# Excess noise of a blocked-impurity-band layer with distributed absorption

In a Ge:Ga blocked-impurity-band layer, a free hole on its way to the collecting side can free further holes from neutral acceptors. Two random quantities then set the charge per absorbed photon: the place where the first hole is born, and the number of ionisations that follow. Let $a$ be the ionisation coefficient, $w$ the width of the multiplying layer and $s=aw$. For uniform photogeneration, the mean gain $M$ and the excess noise factor $F$ are

$$
M=\frac{e^{s}-1}{s},\qquad F=\frac{s}{1-e^{-s}} .
$$

The derivation follows one hole from a known birthplace, averages over birthplaces, and then connects $F$ to the noise of a pixel.

## 1. Premises and conventions

**Geometry.** The multiplying layer lies between a collecting plane, where the blocking layer begins, and a far edge at distance $w$. A birthplace is labelled by $u$, its distance from the collecting plane divided by $w$, so $0\le u\le 1$. Free holes drift towards the collecting plane without turning back.

**Single-carrier multiplication.** An ionisation turns one neutral acceptor into one free hole and one negatively charged acceptor. The negative charge moves by hopping to the opposite contact and causes no ionisation.

**History-free, constant coefficient.** Each free hole ionises in a path element $dx$ with probability $a\,dx$. This probability depends neither on the hole's earlier path nor on the other holes.

**No losses.** No hole recombines or is trapped, and the blocking layer adds no ionisation.

**Light.** Each absorbed photon creates one free hole and one negatively charged acceptor. The number of photons absorbed in an integration time is Poisson distributed. Their birthplaces are independent and uniform in $u$.

**Collection.** The integration time is long enough for both charges of each pair to reach their contacts. The electrode voltages are fixed and the dielectric is linear, so the Shockley–Ramo theorem applies. Let the weighting potential be $\phi_b$ at the place where a pair is created, 1 at the hole's contact and 0 at the other contact. The hole contributes $e(1-\phi_b)$ to the external charge and the negative charge contributes $-e(0-\phi_b)=e\phi_b$. The sum is $e$ per pair, wherever the pair was created.

Let $N$ be the number of holes that reach the collecting plane because of one absorbed photon, the first hole included. The external charge per absorbed photon is then $eN$. Angle brackets denote averages, and the definitions used are

$$
M=\langle N\rangle,\qquad F=\frac{\langle N^2\rangle}{\langle N\rangle^2}.
$$

With this definition, $F=1$ means that each photon gives the same charge.

## 2. Gain from a known birthplace

Let $n(x)$ be the number of holes of one family that cross the plane at distance $x$ downstream of the first hole's birthplace. Counting by position removes the drift times from the problem: a hole freed at some plane has the same remaining path as the hole that freed it.

Between $x$ and $x+dx$, each of the $n$ holes ionises with probability $a\,dx$. To first order in $dx$, the number therefore rises from $n$ to $n+1$ with probability $an\,dx$ and otherwise stays the same.

**First moment.** The rise is 1, so

$$
\frac{d\langle n\rangle}{dx}=a\langle n\rangle,\qquad \langle n\rangle(0)=1
\quad\Rightarrow\quad \langle n\rangle=e^{ax}.
$$

**Second moment.** The square rises by $(n+1)^2-n^2=2n+1$. Multiplying by the rate $an$ and averaging gives

$$
\frac{d\langle n^2\rangle}{dx}=2a\langle n^2\rangle+a\langle n\rangle
=2a\langle n^2\rangle+a\,e^{ax}.
$$

Multiplication by $e^{-2ax}$ collects the terms in $\langle n^2\rangle$ into one derivative:

$$
\frac{d}{dx}\left(e^{-2ax}\langle n^2\rangle\right)=a\,e^{-ax}.
$$

The initial value is $\langle n^2\rangle(0)=1$. Integration from 0 to $x$ gives

$$
e^{-2ax}\langle n^2\rangle=1+\left(1-e^{-ax}\right)
\quad\Rightarrow\quad
\langle n^2\rangle=2e^{2ax}-e^{ax}.
$$

A hole born at $u$ travels $x=uw$, and hence $ax=su$. With the abbreviation $G(u)=e^{su}$, the averages at a fixed birthplace are

$$
\langle N\rangle_u=G,\qquad \langle N^2\rangle_u=2G^2-G .
$$

## 3. Average over uniform birthplaces

The probability density of $u$ is 1 on the interval from 0 to 1. The mean gain is

$$
M=\int_0^1 e^{su}\,du=\frac{e^{s}-1}{s}.
$$

The second moment must be averaged before it is divided by $M^2$, because $F$ is defined with the moments of the whole population of photons:

$$
\langle N^2\rangle=\int_0^1\left(2e^{2su}-e^{su}\right)du
=\frac{e^{2s}-1}{s}-\frac{e^{s}-1}{s}.
$$

Since $e^{2s}-1=(e^s-1)(e^s+1)$, the common factor can be taken out:

$$
\langle N^2\rangle=\frac{(e^s-1)(e^s+1-1)}{s}=e^{s}\,\frac{e^{s}-1}{s}=e^sM .
$$

Division by $M^2$ gives the result:

$$
F=\frac{e^s}{M}=\frac{s\,e^s}{e^s-1}=\frac{s}{1-e^{-s}} .
$$

The middle form has a direct reading. The excess noise factor equals the mean gain of a hole born at the far edge, $e^s$, divided by the mean gain of the whole layer.

## 4. What $F$ does to the pixel signal

Let $K$ photons be absorbed in one integration time, with mean $\bar K$. The collected number of holes is $Q=N_1+N_2+\dots+N_K$, with independent terms. At fixed $K$, its mean is $KM$ and its variance is $K\,\mathrm{Var}(N)$. The law of total variance adds the variance of the conditional mean:

$$
\mathrm{Var}(Q)=\bar K\,\mathrm{Var}(N)+M^2\,\mathrm{Var}(K).
$$

For Poisson arrivals $\mathrm{Var}(K)=\bar K$, and therefore

$$
\mathrm{Var}(Q)=\bar K\left[\mathrm{Var}(N)+M^2\right]=\bar K\langle N^2\rangle=\bar K M^2F .
$$

The ratio of mean signal to root-mean-square noise is

$$
\frac{\bar KM}{\sqrt{\bar KM^2F}}=\sqrt{\frac{\bar K}{F}} .
$$

Under these premises, with no dark charge and no readout noise included, the pixel has the signal-to-noise ratio of a gain-free pixel that absorbs $\bar K/F$ photons.

## 5. The part caused by distributed absorption

For any distribution of birthplaces, the result of section 2 gives $\langle N^2\rangle=2\langle G^2\rangle-\langle G\rangle$ with $\langle G\rangle=M$. Inserting $\langle G^2\rangle=M^2+\mathrm{Var}(G)$ yields

$$
F=2-\frac1M+\frac{2\,\mathrm{Var}(G)}{M^2}.
$$

If all holes start at one depth, $\mathrm{Var}(G)=0$ and $F_1=2-1/M$. Such a depth with the same mean gain exists inside the same layer: $M$ is an average of $e^{su}$ and lies between 1 and $e^s$, so $u_1=\ln M/s$ lies between 0 and 1. The last term is thus the noise penalty of distributed absorption at equal mean gain.

For uniform absorption,

$$
\frac{\langle G^2\rangle}{M^2}=\frac{e^{2s}-1}{2s}\,\frac{s^2}{(e^s-1)^2}
=\frac s2\,\frac{e^s+1}{e^s-1}=\frac s2\coth\frac s2 ,
$$

and the penalty becomes

$$
F-F_1=2\left(\frac{\langle G^2\rangle}{M^2}-1\right)=s\coth\frac s2-2 .
$$

Expansion in powers of $s$ separates the two sources of noise:

$$
F=1+\frac s2+\frac{s^2}{12}+\dots,\qquad F-F_1=\frac{s^2}{6}+\dots
$$

The excess $F-1$ starts at first order, while the penalty for spread birthplaces starts at second order. In the opposite limit, $F-s=s/(e^s-1)$ tends to zero as $s$ grows. $F$ then rises without bound, whereas $F_1$ stays below 2.

The product $s=aw$ is varied in the figure, which compares $F$ for uniform birthplaces with $F_1$ for a single birthplace at the same mean gain. The curves nearly coincide at small $s$ and separate as $s$ grows: $F$ keeps rising, while $F_1$ levels off towards its upper bound. The vertical distance between them is the penalty of distributed absorption.

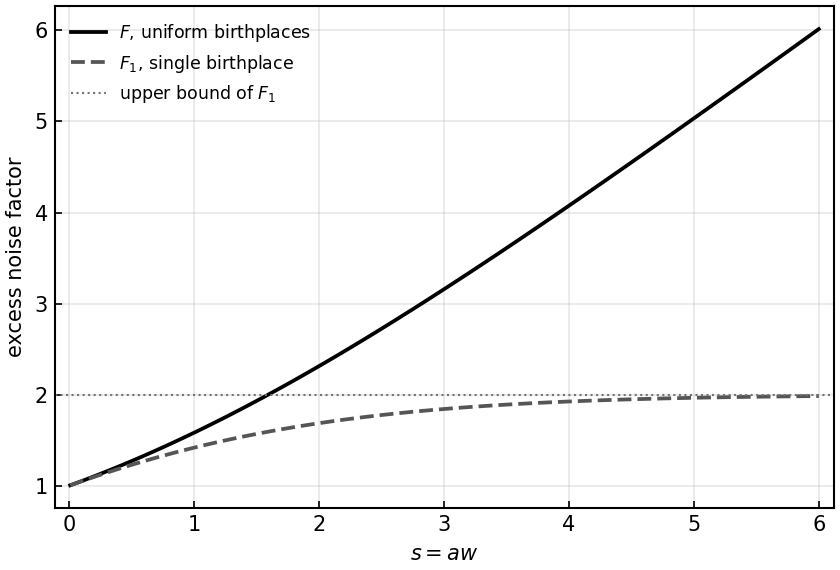

## 6. From weak absorption to uniform generation

Let the light pass the layer once, with absorption coefficient $\kappa$ and optical depth $\tau=\kappa w$. If it enters at the collecting plane, the density of birthplaces among the absorbed photons is

$$
p(u)=c\,e^{-\tau u},\qquad c=\frac{\tau}{1-e^{-\tau}} .
$$

The factor $c$ makes the integral of $p$ equal to 1. If the light enters at the far edge, $u$ is replaced by $1-u$ in the exponent. After normalisation this is the same formula with $\tau$ replaced by $-\tau$. For $\tau\to0$, both densities tend to 1, which is the uniform density of section 3.

The averages at finite $\tau$ require the integrals

$$
J_k=\int_0^1e^{(ks-\tau)u}\,du=\frac{e^{ks-\tau}-1}{ks-\tau},\qquad k=1,2,\quad ks\ne\tau .
$$

They give $\langle N\rangle=cJ_1$ and $\langle N^2\rangle=c(2J_2-J_1)$, and hence

$$
F_\tau=\frac{2J_2-J_1}{c\,J_1^2}.
$$

This expression measures the effect of a small but finite absorption on $F$.

## 7. Numerical illustration: a Ge:Ga layer

A model Ge:Ga layer has $s=0.3$. The assumed mean number of absorbed photons per integration time is $\bar K=10000$. The uniform-generation formulas give:

- **Mean gain:** $M=1.1662$ holes per absorbed photon.
- **Excess noise factor:** $F=1.1575$.
- **Mean signal:** $\bar KM=11662$ holes.
- **Root-mean-square noise:** $M\sqrt{\bar KF}=125.5$ holes.
- **Signal-to-noise ratio:** $\sqrt{\bar K/F}=92.95$, compared with $\sqrt{\bar K}=100.0$ for $F=1$.

The same mean gain with all holes born at the single depth $u_1=0.5125$ would give $F_1=1.1425$. The penalty of distributed absorption is $F-F_1=0.0150$, which is 9.5 % of the excess $F-1$. The remainder is present even when every hole starts at the same depth.

For weak far-infrared absorption, take an assumed optical depth $\tau=0.02$. Light entering at the collecting plane gives $F_\tau=1.1571$, and light entering at the far edge gives $F_\tau=1.1579$. The uniform result lies between these two values. All these numbers belong to the model layer defined by the premises and the stated parameters.